Half-descent rule for surface width: two-column notes

Conventions and premises

I describe a homoepitaxial film by N columns with integer heights h_i, counted in layers. There are no overhangs, buried vacancies or desorption. Each column receives atoms as an independent Poisson process of rate F, whatever the heights are. F is the number of atoms per column per second, which is the growth rate in layers per second.

The mean height is h̄ = (1/N) Σ h_i and the squared width is

W² = (1/N) Σ h_i² − h̄².

In rate equations and stationary values, W² stands for its expected value. I write φ for the expected rate of net one-layer descents divided by the arrival rate NF. A descent through k layers counts k times and an ascent counts negatively. An atom's path starts on top of the column it hits, so a slide at landing counts as well.

General balance

Arrival. An atom landing on column i changes Σ h² by 2h_i + 1 and h̄ by 1/N. The change of W² is therefore

ΔW² = (2h_i + 1)/N − 2h̄/N − 1/N².

Averaged over the equally likely columns, this is (1/N)(1 − 1/N). With NF arrivals per second, the gain is F(1 − 1/N).

Hop. An atom leaves the top of column i, in layer h_i, and ends in layer h_j + 1 on column j. It descends d = h_i − h_j − 1 layers. The mean height stays put, while

Δ Σ h² = (h_i − 1)² + (h_j + 1)² − h_i² − h_j² = −2(h_i − h_j − 1) = −2d.

So each one-layer descent lowers W² by 2/N. There are NFφ of them per second, and the loss is 2Fφ. Together:

dW²/dt = F(1 − 1/N − 2φ).

A stationary width needs φ = (1 − 1/N)/2. For N → ∞ the balance becomes dW²/dt = F(1 − 2φ), and the stationary value becomes half a descent per atom.

Smallest stationary model: two columns

I take N = 2 and let k = |h_1 − h_2|. Then W² = k²/4. My hopping rule acts at once after each arrival:

• From k = 0, the atom stays where it lands and k becomes 1.
• From k ≥ 1, an atom landing on the lower column stays, and k falls by 1.
• From k ≥ 1, an atom landing on the higher column stays there with probability 1 − p, and k rises by 1. With probability p it moves to the lower column, descending k layers, and k falls by 1.

Here 0 < p ≤ 1. For k ≥ 1 the steps are thus k → k + 1 with probability (1 − p)/2 and k → k − 1 with probability (1 + p)/2.

First I check the balance state by state. For k ≥ 1 the expected change of W² per arrival is

¼[(1 − p)(k + 1)²/2 + (1 + p)(k − 1)²/2 − k²] = ¼ − pk/2.

The expected number of descents per arrival in this state is φ_k = pk/2. The general balance, divided by the arrival rate 2F, gives ½(1 − ½ − 2φ_k) = ¼ − pk/2, the same expression. At k = 0 both sides equal ¼.

Now the stationary state. Let π_k be the probability of difference k. Equal flow up and down between neighbouring states gives

π_0 = π_1(1 + p)/2, and π_{k+1} = r π_k for k ≥ 1, with r = (1 − p)/(1 + p).

Since 1 − r = 2p/(1 + p), normalisation reads π_0(1 + 1/p) = 1. Hence

π_0 = p/(1 + p), π_k = [2p/(1 + p)²] r^(k−1) for k ≥ 1.

The descent count uses Σ k r^(k−1) = 1/(1 − r)² = (1 + p)²/(4p²):

φ = Σ π_k pk/2 = (p/2) · [2p/(1 + p)²] · (1 + p)²/(4p²) = 1/4.

The hopping probability has dropped out. The value is the required (1 − 1/N)/2 at N = 2.

The width does depend on p. With Σ k² r^(k−1) = (1 + r)/(1 − r)³ = (1 + p)²/(4p³), I get

W² = ¼ Σ π_k k² = 1/(8p²).

Numbers for the two columns

For an assumed p = 0.4, the columns are level with probability 0.286. The stationary width is W = 0.884 layers, and φ = 0.250.

For a second assumed value, p = 0.1, the width is W = 3.54 layers, while φ = 0.250. Rarer hops from the higher column are balanced by longer drops. The descent count fixes whether the width is stationary; it does not fix how large that width is.

The plot below shows the stationary width W and the descent count φ of the two-column model against the hopping probability p, with logarithmic axes. W falls as 1/p, while φ stays at one quarter throughout.

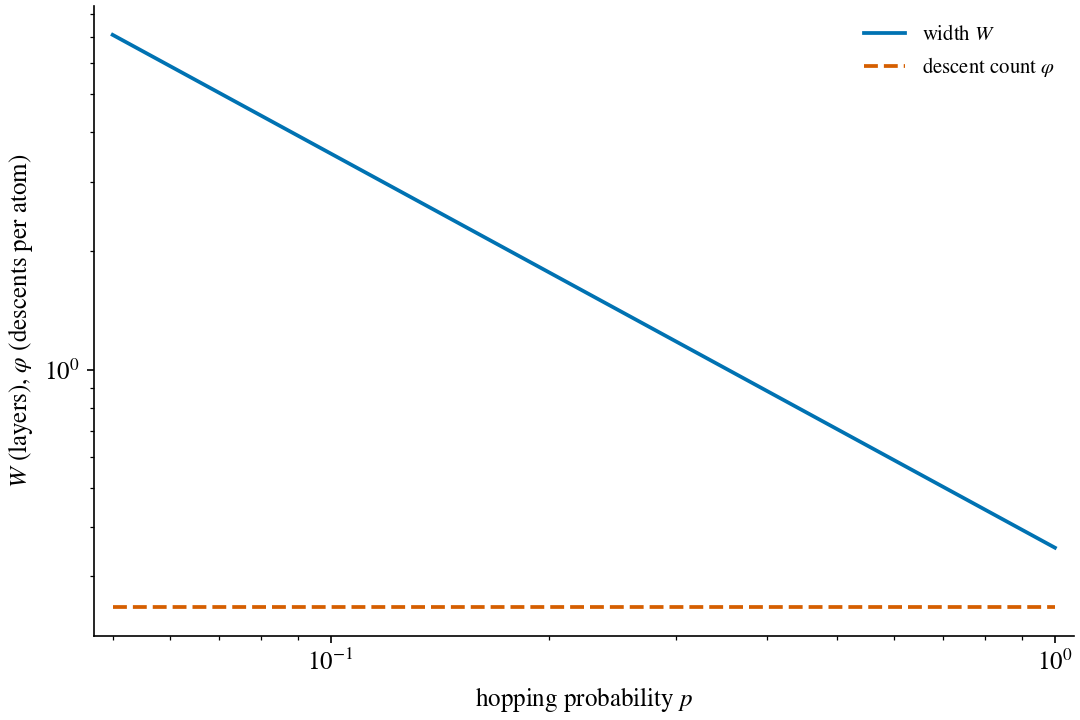

Why two columns give a quarter

The missing quarter belongs to the motion of the mean height. Starting flat at h = 0, the total number of arrivals has variance NFt, so h̄ has variance Ft/N. If I measure heights from the fixed expectation Ft instead of from h̄, the expected squared deviation is

S = W² + Ft/N, so dS/dt = F(1 − 2φ) for every N.

In the stationary two-column state, S grows at F/2 although W² is constant. The form without 1/N therefore holds at finite N for S, and for W² in the limit N → ∞.

Smallest model with the full half: two levels

To see the half itself, I take N → ∞ and let two height levels be exposed. A fraction θ of the columns carries the growing layer. An atom that lands on this layer descends by one and fills a gap; an atom that lands in a gap stays. Then

W² = θ − θ² = θ(1 − θ), φ = θ, dθ/dt = F.

Direct differentiation gives dW²/dt = F(1 − 2θ) = F(1 − 2φ). The width grows until θ = 1/2 and then shrinks. Over a complete layer W² returns to zero, and the mean descent count is ∫₀¹ θ dθ = 1/2. Here the half is an average over the cycle, as the width is periodic.

Reading φ from a growing width

I apply the wide-film balance to a model metal film that meets the premises above. Integrating over a time Δt at constant F gives the mean descent count

φ̄ = ½[1 − (W_2² − W_1²)/(F Δt)].

My assumed readings are F = 0.02 layers per second, Δt = 600 s, W_1 = 0.6 layers and W_2 = 1.1 layers. I take the squared readings as the expected W². The film gains 12 layers, W² rises by 0.850, and

φ̄ = 0.465 descents per atom.

This is below one half, as a growing width requires. The shortfall is 3.54 descents per hundred deposited atoms. With no net descents, the same deposit would have raised W² by 12.

The readings fix the net count alone. An extra descent paired with an extra ascent leaves φ̄ unchanged, so φ̄ by itself does not give the probability of crossing a step edge.